# Why opposite edge moments keep a zigzag ribbon insulating

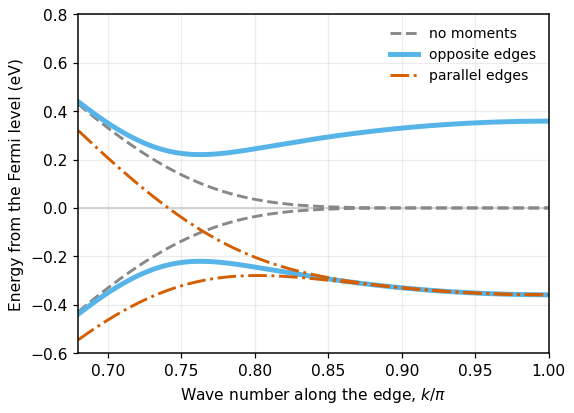

The curves are the two bands nearest the Fermi level in a graphene ribbon eight zigzag chains wide. They come from a mean-field Hubbard model with nearest-neighbour hopping and on-site repulsion $U$, both 2.7 eV. The moments were made self-consistent for opposite edges; for the parallel case, those on the right half were reversed and frozen. Spin up is drawn. Spin down has the same blue and grey bands, but its orange bands are mirrored in the zero line.

## Two energies set the bands

**1. At the right margin, moments shift the levels but do not couple the edges.** The grey bands meet at zero, the blue ones sit symmetrically about it, and both orange ones lie below. At $k=\pi$ each edge state occupies only its outermost row of atoms, so hopping between the edges vanishes. What remains is the exchange energy $\Delta=Um/2$, where $m$ is the outer-row moment in Bohr magnetons. The blue level at 0.36 eV gives $m=2\times0.36/2.7\approx0.27$.

**2. Moving left, the grey pair opens.** The edge states reach further into the ribbon and begin to overlap. Half the grey splitting is the effective hopping $\tau$ between the edges. It grows just as $\Delta$ shrinks, because the spreading states sample inner rows with smaller moments.

**3. The two magnetic patterns combine these energies differently.** With parallel edges, a spin-up electron finds the same potential on both sides. Hopping then splits two equal levels, giving $-\Delta\pm\tau$. With opposite edges the two levels start $2\Delta$ apart, and hopping pushes them further from each other:

$$E=\pm\sqrt{\Delta^2+\tau^2}.$$

**4. The orange zero crossing tests both formulas.** There $\tau=\Delta$. Follow the vertical line through that crossing. The lower orange band should lie twice as far below zero as the lower grey band, and it does: about $-0.34$ against $-0.17$ eV. The upper blue band should stand $\sqrt2$ times as high as the upper grey one, at $1.41\times0.17\approx0.24$ eV, which is also where it passes.

## Why one gap survives and one pattern wins

**5. The parallel pattern has to be metallic here.** Its upper spin-up band starts at $-\Delta$ at the zone boundary and ends above zero once $\tau$ exceeds $\Delta$. A continuous band must cross in between. The mirrored spin-down band crosses at the same $k$, and collinear moments provide no term that mixes the spins and could open a gap.

**6. The blue bands have a closest approach, but no crossing.** Their separation could vanish only if $\Delta$ and $\tau$ vanished together. Near the zone boundary $\Delta$ holds the bands apart; left of the orange zero crossing $\tau$ is the larger, and blue draws close to grey. The minimum of the upper blue band lies slightly to the right of that crossing, where the leftward fall in $\Delta^2$ is just balanced by the rise in $\tau^2$. Twice its height is the mean-field gap of this ideal ribbon.

**7. The same hopping makes opposite edges the more stable choice.** Return to the vertical line of observation 4 and count two electrons. With opposite edges, one of each spin fills the lower blue band, for a total near $-0.48$ eV. With parallel edges, the lower orange level and the one at zero add up to $-0.34$ eV. The moments have equal sizes in both patterns, so the mean-field constants cancel and opposite edges win by just over 0.1 eV at this $k$.

The cause is Pauli blocking. Where both orange bands are filled, a spin-up electron finds the spin-up state on the other edge already occupied, so hopping yields no net energy. With opposite moments that state is mostly empty, and hopping lowers the energy.

**8. Most of the flat region has almost no say in the matter.** From about $k=0.9\pi$ to the boundary, the lower blue and both orange bands are indistinguishable: with negligible $\tau$, neither edge can sense the other's orientation. The preference comes from further left, where the edge states overlap. Averaged over the zone, with all bands included, it is only 7.3 meV per cell.

In the exact ground state of a finite ribbon, a spin singlet, no site carries a static moment. The opposite arrangement survives there as a correlation between the edges: find one spin up, and the far edge tends to be down.